## Appendix: Limits and scaling of the minimum tension for a stable void

**Model.** A closed metal volume $V$ carries a uniform hydrostatic tension, counted positive. It starts at $\sigma_0$ and falls to $\sigma=\sigma_0-Bv/V$ when a spherical void of radius $r$ and volume $v=4\pi r^3/3\ll V$ forms. The stored elastic energy is $V\sigma^2/(2B)$, and the surface energy $\gamma$ is constant and isotropic. Relative to the void-free state,

$$F(r)=4\pi r^2\gamma-\sigma_0v+\frac{Bv^2}{2V}.$$

**Dimensional analysis.** $B$ and $V$ enter as $B/V$. From $\sigma_0$, $\gamma$ and $B/V$, which contain two independent dimensions (force and length), one group forms: $\sigma_0[V/(B\gamma^3)]^{1/4}$. Any threshold therefore has the form $\sigma_c=C(B\gamma^3/V)^{1/4}$, with $C$ a pure number.

**Threshold.** Differentiation gives

$$F'(r)=4\pi r^2\,[g(r)-\sigma_0],\qquad g(r)=\frac{2\gamma}{r}+\frac{4\pi B r^3}{3V}.$$

The function $g$ has a single minimum, at $r_m=[\gamma V/(2\pi B)]^{1/4}$, where

$$\sigma_c=g(r_m)=\frac{8\gamma}{3r_m}=\frac{8\gamma}{3}\left(\frac{2\pi B}{\gamma V}\right)^{1/4}.$$

For $\sigma_0>\sigma_c$ there are two stationary radii: a barrier at $r_-<r_m$ and a local energy minimum at $r_+>r_m$. For $\sigma_0\le\sigma_c$ there is no minimum at finite radius.

With $x=r/r_m$ and $s=\sigma_0/\sigma_c$,

$$\frac{F}{4\pi\gamma r_m^2}=x^2-\frac{8}{9}sx^3+\frac{x^6}{9},\qquad x^4-4sx+3=0$$

at the stationary radii. Setting $F=F'=0$ gives $x=3^{1/4}$ and $s_g=3^{3/4}/2$. For $1<s<s_g$ the void is metastable; for $s>s_g$ it has lower energy than the void-free state.

The energy rises steadily with radius at $s=1$, apart from a level point at $x=1$; at larger $s$ a barrier and a minimum separate, and the minimum reaches the void-free energy at $s=s_g$ and lies below it beyond. The curves show the reduced energy $F/(4\pi\gamma r_m^2)$ against $x$, with $s$ held fixed along each.

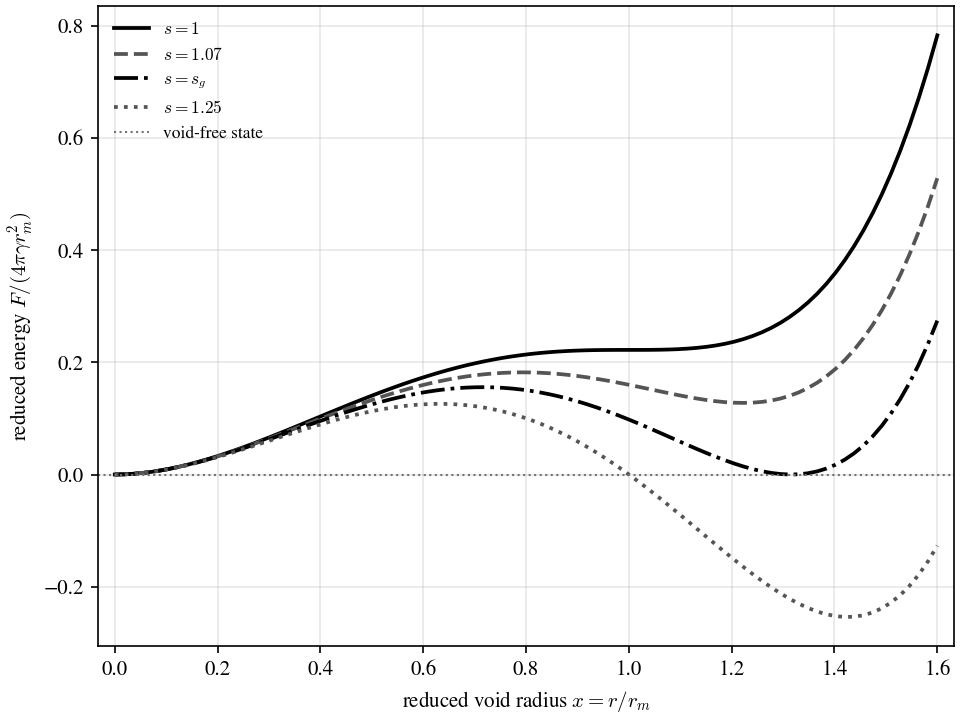

**Regimes.**

- *$s\ll1$:* the energy is $x^2+x^6/9$, with leading correction $-8sx^3/9$. Every void shrinks.
- *$s=1+\delta$, $0<\delta\ll1$:* $x_\pm=1\pm\sqrt{2\delta/3}+\delta/9$. The barrier against closure is $4\pi\gamma r_m^2\,(16/3)(2\delta/3)^{3/2}$.
- *$s\gg1$:* with $x_0=3/(4s)$,

$$r_-=\frac{2\gamma}{\sigma_0}\left(1+\frac{x_0^4}{3}\right),\qquad r_+=\left(\frac{3V\sigma_0}{4\pi B}\right)^{1/3}\left[1-(4s)^{-4/3}\right],$$

$$F(r_-)=\frac{16\pi\gamma^3}{3\sigma_0^2}\left(1+\frac{x_0^4}{3}\right).$$

Each parameter enters these corrections through

$$s^4=\left(\frac{\sigma_0}{\sigma_c}\right)^4=\frac{V}{V_c}=\frac{B_c}{B}=\left(\frac{\gamma_c}{\gamma}\right)^3,\qquad V_c=2\pi\left(\frac{8}{3}\right)^4\frac{B\gamma^3}{\sigma_0^4}.$$

Large $\sigma_0$ or $V$, and small $B$ or $\gamma$, thus lead to $s\gg1$; the opposite limits lead to $s\ll1$.

**Copper via.** Take a circular cylinder 30 nm wide and 60 nm high, with rigid walls. Then $B$ is the bulk modulus $(C_{11}+2C_{12})/3=$ 137 GPa, from compiled room-temperature constants (Blaschke). With an assumed $\gamma=$ 1.5 J/m², the model gives $r_m=$ 2.93 nm and $\sigma_c=$ 1.36 GPa. The void becomes energetically favoured above 1.55 GPa.

At an assumed $\sigma_0=$ 2 GPa, $s=$ 1.47, $r_-=$ 1.54 nm and $r_+=$ 4.64 nm. The larger void fits within the via's width and fills 0.99 % of its volume. The barrier to forming it is 90.4 eV.

Changing one parameter at a time from this state places the crossover $s=1$ at:

| Parameter | Crossover | Minimum exists |
|---|---|---|
| $\sigma_0$ | 1.36 GPa | above |
| $V$ | 9180 nm³ | above |
| $B$ | 633 GPa | below |
| $\gamma$ | 2.50 J/m² | below |

At fixed width, the volume crossover corresponds to a via height of 13.0 nm.